# Delay-limited gain of a proportional thermal control loop

## Result

A thermal plant of first order has time constant $\tau$. Proportional negative feedback acts on it with dimensionless loop gain $K\ge 0$ and total delay $d>0$. The operating point of the linear loop is asymptotically stable if and only if

$$
0\le K<K_c,\qquad K_c=\sqrt{1+\omega_c^2\tau^2},
\tag{1}
$$

where $\omega_c$ is the smallest positive root of

$$
\omega d+\arctan(\omega\tau)=\pi .
\tag{2}
$$

The limit obeys the two-sided bound

$$
\frac{\pi\tau}{2d}<K_c<\frac{\pi\tau}{2d}+1 ,
\tag{3}
$$

so that $K_c\simeq \pi\tau/(2d)$ for $d\ll\tau$.

## Premises and conventions

- The processor and its cold plate form one lump of heat capacity $C$ and temperature $T(t)$.
- The coolant enters at a fixed temperature $T_{\rm in}$. The lump loses the heat flow $G(q)\,(T-T_{\rm in})$ to it, where $q$ is the volume flow and $G$ a thermal conductance.
- $G$ is a twice continuously differentiable, increasing function of $q$. It follows the flow without lag.
- The temperature reading is late by $d_s$. The pump flow follows its command late by $d_p$. Both are pure delays.
- The controller is proportional, and its command stays within the range of the pump.
- $\arctan$ denotes the principal branch, with values between $-\pi/2$ and $\pi/2$. The time dependence of a mode is $e^{st}$, so that $\operatorname{Re}s<0$ means decay.

The heat balance of the lump is

$$
C\,\frac{dT}{dt}=P-G(q)\,(T-T_{\rm in}),
\tag{4}
$$

with $P$ the dissipated power.

## Linear plant

Let $(P_0,q_0,T_0)$ be a steady state, and write $\Delta T=T_0-T_{\rm in}>0$ and $G_0=G(q_0)$. Equation (4) then requires $P_0=G_0\Delta T$. Set

$$
T=T_0+\theta,\qquad q=q_0+u,\qquad P=P_0+p .
$$

The heat flow to the coolant expands as

$$
G(q_0+u)(\Delta T+\theta)=G_0\Delta T+G_0\theta+G'(q_0)\Delta T\,u+\text{(second order)} .
$$

The first term cancels $P_0$. To first order in the deviations,

$$
C\dot\theta=-G_0\theta-G'(q_0)\Delta T\,u+p .
\tag{5}
$$

A rise in flow cools the lump, because $G'(q_0)\Delta T>0$.

## Closing the loop

The controller receives $\theta(t-d_s)$ and commands the flow change $k\,\theta(t-d_s)$ with $k\ge0$. The pump delivers this change after a further $d_p$:

$$
u(t)=k\,\theta(t-d),\qquad d=d_s+d_p .
$$

Only the sum of the two delays enters. Insert $u$ into (5), divide by $G_0$, and define

$$
\tau=\frac{C}{G_0},\qquad K=\frac{k\,G'(q_0)\,\Delta T}{G_0} .
\tag{6}
$$

The loop equation becomes

$$
\tau\dot\theta(t)+\theta(t)+K\theta(t-d)=\frac{p(t)}{G_0} .
\tag{7}
$$

Throttling of the power at fixed flow gives the same equation. There the feedback is $p_{\rm fb}(t)=-k_P\theta(t-d)$, and the loop gain is $K=k_P/G_0$.

For a local power law $G=G_0(q/q_0)^n$ the derivative is $G'(q_0)=nG_0/q_0$. The loop gain of the pump control is then

$$
K=\frac{n\,k\,\Delta T}{q_0} .
\tag{8}
$$

## Characteristic equation

With $p=0$, the trial solution $\theta=e^{st}$ solves (7) if

$$
F(s)\equiv 1+\tau s+K e^{-sd}=0 .
\tag{9}
$$

Equation (7) is a linear retarded equation with constant coefficients and one delay. For this class, asymptotic stability holds if and only if every root of (9) has $\operatorname{Re}s<0$. By the principle of linearised stability, the steady state of the nonlinear loop is then locally asymptotically stable as well.

The task is to count the roots with $\operatorname{Re}s>0$. Let $N(K)$ be their number, with multiplicity.

**Small gain.** Let $K<1$ and $\operatorname{Re}s\ge0$. Then

$$
|1+\tau s|\ge 1+\tau\operatorname{Re}s\ge1>K\ge K|e^{-sd}| ,
$$

and $F(s)\neq0$. Hence $N(K)=0$ for $0\le K<1$, whatever the delay.

**Roots cannot arrive from infinity.** A root with $\operatorname{Re}s\ge0$ satisfies $|1+\tau s|=K|e^{-sd}|\le K$, which gives

$$
|s|\le\frac{1+K}{\tau} .
$$

Consider a closed interval of gains in which no root lies on the imaginary axis. Take a half disc in $\operatorname{Re}s\ge0$, centred at $s=0$, whose radius exceeds $(1+K)/\tau$ for the largest gain of the interval. $F$ has no zero on its boundary. The argument principle expresses $N$ as

$$
N(K)=\frac{1}{2\pi i}\oint\frac{F'(s)}{F(s)}\,ds .
$$

The integral is continuous in $K$ and has integer values, so it is constant on the interval. $N$ can therefore change only at a gain for which a root lies on the imaginary axis.

## Roots on the imaginary axis

The point $s=0$ is no root, because $F(0)=1+K>0$. Roots come in conjugate pairs, since $F$ has real coefficients. It suffices to take $s=i\omega$ with $\omega>0$. Equation (9) becomes

$$
K e^{-i\omega d}=-(1+i\omega\tau) .
\tag{10}
$$

The moduli of both sides give

$$
K=\sqrt{1+\omega^2\tau^2} .
\tag{11}
$$

The argument of the left side is $-\omega d$. That of the right side is $\pi+\arctan(\omega\tau)$. They agree up to a multiple of $2\pi$, which means

$$
\omega d+\arctan(\omega\tau)=(2m+1)\pi ,
\tag{12}
$$

with integer $m$. The left side is positive for $\omega>0$, so $m=0,1,2,\dots$

The derivative of the left side of (12) with respect to $\omega$ is

$$
d+\frac{\tau}{1+\omega^2\tau^2}>0 .
$$

The left side thus rises strictly from 0 to infinity. Each $m$ has exactly one root $\omega_m$, and $\omega_0<\omega_1<\dots$ By (11) the corresponding gains are ordered in the same way:

$$
1<K_0<K_1<K_2<\dots
$$

The smallest of them belongs to $m=0$. Hence $\omega_c=\omega_0$ and $K_c=K_0$, as in (1) and (2). No root lies on the axis for $0\le K<K_c$, and $N=0$ holds for $K<1$. It follows that $N=0$ on the whole range $0\le K<K_c$. This proves stability below the limit.

## Direction of the crossing

It remains to show that no higher gain restores stability. Differentiate (9) along a root $s(K)$:

$$
\tau\frac{ds}{dK}+e^{-sd}-Kd\,e^{-sd}\frac{ds}{dK}=0 .
$$

Replace $e^{-sd}$ by $-(1+\tau s)/K$, which is (9) itself. The result is

$$
\frac{ds}{dK}=\frac{1}{K}\,\frac{1+\tau s}{\tau+d(1+\tau s)} .
\tag{13}
$$

At $s=i\omega$ the denominator is $\tau+d+i\omega\tau d\ne0$. The root is therefore simple, and (13) applies. Multiplication by the conjugate of the denominator yields

$$
\operatorname{Re}\frac{ds}{dK}=\frac{1}{K}\,
\frac{\tau+d+\omega^2\tau^2d}{(\tau+d)^2+\omega^2\tau^2d^2}>0 .
\tag{14}
$$

Every crossing leads from the left half-plane to the right as $K$ grows. At each $K_m$ one conjugate pair enters the right half-plane, and none ever leaves it. For $K>K_c$ at least two roots have $\operatorname{Re}s>0$, and the loop is unstable.

At $K=K_c$ the pair $\pm i\omega_c$ sustains an oscillation that neither grows nor decays. Asymptotic stability is absent there, so the inequality in (1) is strict. The period at the limit is $2\pi/\omega_c$.

## Dependence on the delay

Introduce the angle

$$
\varepsilon=\omega_c d-\frac{\pi}{2}=\frac{\pi}{2}-\arctan(\omega_c\tau),\qquad 0<\varepsilon<\frac{\pi}{2} .
$$

The two expressions agree by (2). The second one gives $\omega_c\tau=\cot\varepsilon$. With (11) and $d/\tau=\omega_cd/(\omega_c\tau)$,

$$
K_c=\frac{1}{\sin\varepsilon},\qquad
\frac{d}{\tau}=\left(\frac{\pi}{2}+\varepsilon\right)\tan\varepsilon .
\tag{15}
$$

This is the stability boundary in parametric form. Both factors in the second expression increase with $\varepsilon$, and $d/\tau$ runs from 0 to infinity. At the same time $K_c$ falls strictly from infinity to 1. A longer delay at fixed $\tau$ thus lowers the permitted gain, but never to 1 or below.

## Short delay

From (15),

$$
\frac{\pi\tau}{2d}=\frac{\pi}{2}\,\frac{\cot\varepsilon}{\pi/2+\varepsilon} .
$$

Let $D=K_c-\pi\tau/(2d)$, and abbreviate

$$
t_\varepsilon=\tan\frac{\varepsilon}{2},\qquad r=\frac{\varepsilon}{\pi/2+\varepsilon} .
$$

Since $(\pi/2)/(\pi/2+\varepsilon)=1-r$ and $1/\sin\varepsilon-\cot\varepsilon=t_\varepsilon$,

$$
D=t_\varepsilon+r\cot\varepsilon .
\tag{16}
$$

Both terms are positive, which proves the lower bound in (3).

For the upper bound use $\cot\varepsilon=(1-t_\varepsilon^2)/(2t_\varepsilon)$:

$$
1-D=(1-t_\varepsilon)\left[1-\frac{r(1+t_\varepsilon)}{2t_\varepsilon}\right] .
\tag{17}
$$

Here $0<t_\varepsilon<1$. The inequality $\tan x>x$ gives $\varepsilon<2t_\varepsilon$. The convexity of the tangent on $0\le x\le\pi/4$ gives $t_\varepsilon<2\varepsilon/\pi<\varepsilon$, and therefore $1+t_\varepsilon<\pi/2+\varepsilon$. Together,

$$
r(1+t_\varepsilon)<2t_\varepsilon\,\frac{1+t_\varepsilon}{\pi/2+\varepsilon}<2t_\varepsilon .
$$

The bracket in (17) is positive, hence $D<1$. This completes (3).

The stability limit runs between its two bounds, which close in on it on the logarithmic scale for short delays; for long delays it levels off towards 1, while the lower bound keeps falling. Plotted are $K_c$ from (1) and (2) and the bounds (3) against $d/\tau$, the only parameter on which they depend. The loop is stable at gains below the curve of $K_c$.

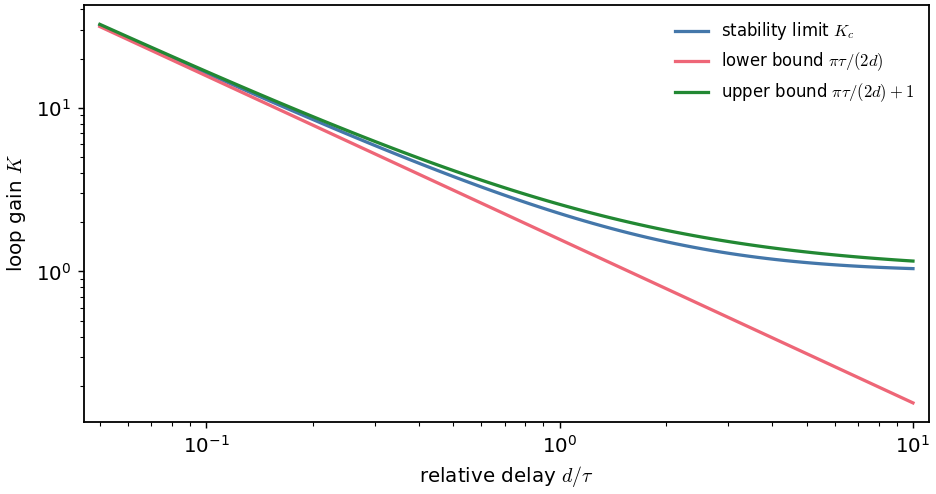

Division of (3) by $\pi\tau/(2d)$ shows

$$
1<\frac{K_c}{\pi\tau/(2d)}<1+\frac{2d}{\pi\tau} ,
$$

so the ratio tends to 1 for $d/\tau\to0$. The estimate $\pi\tau/(2d)$ lies on the stable side for every positive delay. As $\varepsilon\to0$, equation (16) gives $D\to2/\pi$, and the next term of the expansion follows:

$$
K_c=\frac{\pi\tau}{2d}+\frac{2}{\pi}+o(1) .
$$

Multiplication of (3) by $G_0=C/\tau$ gives the limit as a conductance:

$$
\frac{\pi C}{2d}<G_0K_c<\frac{\pi C}{2d}+G_0 .
$$

Its leading part contains the heat capacity and the delay, but not the conductance of the cooler.

## What the gain buys

Let the power rise by a constant $p$. A constant solution of (7) satisfies $(1+K)\theta_\infty=p/G_0$:

$$
\theta_\infty=\frac{p}{G_0(1+K)} .
\tag{18}
$$

The difference $\theta-\theta_\infty$ obeys (7) without a source. For $K<K_c$ it decays, and $\theta$ tends to $\theta_\infty$. Feedback divides the steady offset by $1+K$. With $p>0$, the upper bound in (3) sets a floor for every stable proportional loop:

$$
\theta_\infty>\frac{p}{G_0\,[\,2+\pi\tau/(2d)\,]} .
$$

## Response to a heat pulse

A short heat pulse at $t=0$ lifts the lump by $\theta_0$, with $\theta=0$ before. The Laplace transform of (7) gives $\hat\theta=\tau\theta_0/F(s)$. For sufficiently large $\operatorname{Re}s$ one has $K|e^{-sd}|<|1+\tau s|$, and the geometric series converges:

$$
\frac{\hat\theta}{\theta_0}=\sum_{j=0}^{\infty}\frac{\tau(-K)^j e^{-jsd}}{(1+\tau s)^{j+1}} .
$$

The inverse transform of $\tau/(1+\tau s)^{j+1}$ is $(t/\tau)^j e^{-t/\tau}/j!$, and the factor $e^{-jsd}$ shifts it by $jd$. Therefore

$$
\frac{\theta(t)}{\theta_0}=\sum_{0\le j\le t/d}\frac{(-K)^j}{j!}\left(\frac{t-jd}{\tau}\right)^{j}e^{-(t-jd)/\tau} .
\tag{19}
$$

The sum is finite at each time. Each term represents one more passage of the signal around the loop.

At $K=K_c$ all roots except $\pm i\omega_c$ have negative real part. The residues of $\tau e^{st}/F(s)$ at this pair give the part that persists. With $F'(i\omega_c)=\tau+d+i\omega_c\tau d$,

$$
\frac{\theta(t)}{\theta_0}\to A\cos(\omega_ct-\varphi),\quad
A=\frac{2\tau}{\sqrt{(\tau+d)^2+(\omega_c\tau d)^2}},\quad
\varphi=\arctan\frac{\omega_c\tau d}{\tau+d} .
\tag{20}
$$

Its maxima lie at $t_j=(\varphi+2\pi j)/\omega_c$.

## Illustration: pump control of a liquid-cooled processor

All parameters of this model system are assumed. The lump has $C$ = 150 J/K and $G_0$ = 10 W/K. It runs 30 K above the coolant inlet, at a power of 300 W and a flow of 20 cm³/s. The conductance follows the local power law with $n$ = 0.4. The reading is late by 0.5 s and the pump by 1.5 s.

**Time constants.** $\tau=C/G_0$ = 15 s and $d=d_s+d_p$ = 2 s, so that $d/\tau$ = 0.133.

**Limit.** The root of (2) is $\omega_c$ = 0.826 s⁻¹, which corresponds to a period of 7.61 s. Equation (1) gives $K_c$ = 12.43. The short-delay estimate $\pi\tau/(2d)$ is 11.78. It lies below $K_c$ by 0.645, within the bound (3).

**Pump setting.** By (8) the largest controller slope is

$$
k_c=\frac{K_c\,q_0}{n\,\Delta T} ,
$$

which equals 20.7 cm³/s per kelvin. The loop is stable for smaller nonnegative slopes.

**Offset.** Choose $K$ = 0.8 $K_c$ = 9.94. A power rise of 10 W then leaves a steady offset of 0.0914 K by (18), against 1 K at fixed flow. The pump supplies an additional 1.51 cm³/s.

**Pulse response.** Equation (19), evaluated at the times $t_1,t_2,t_3$ of (20), gives these values of $\theta/\theta_0$:

| $K/K_c$ | $t_1$ = 8.78 s | $t_2$ = 16.4 s | $t_3$ = 24.0 s |
|---|---|---|---|
| 0.8 | 0.483 | 0.197 | 0.0570 |
| 1 | 0.999 | 0.999 | 0.999 |
| 1.2 | 1.57 | 2.23 | 2.84 |

Below the limit the listed values fall from column to column, and above it they rise. At the limit they approach the constant amplitude $A$ = 0.999 of (20). The time-domain sum thus reproduces the boundary $K_c$ = 12.43 found from the characteristic roots.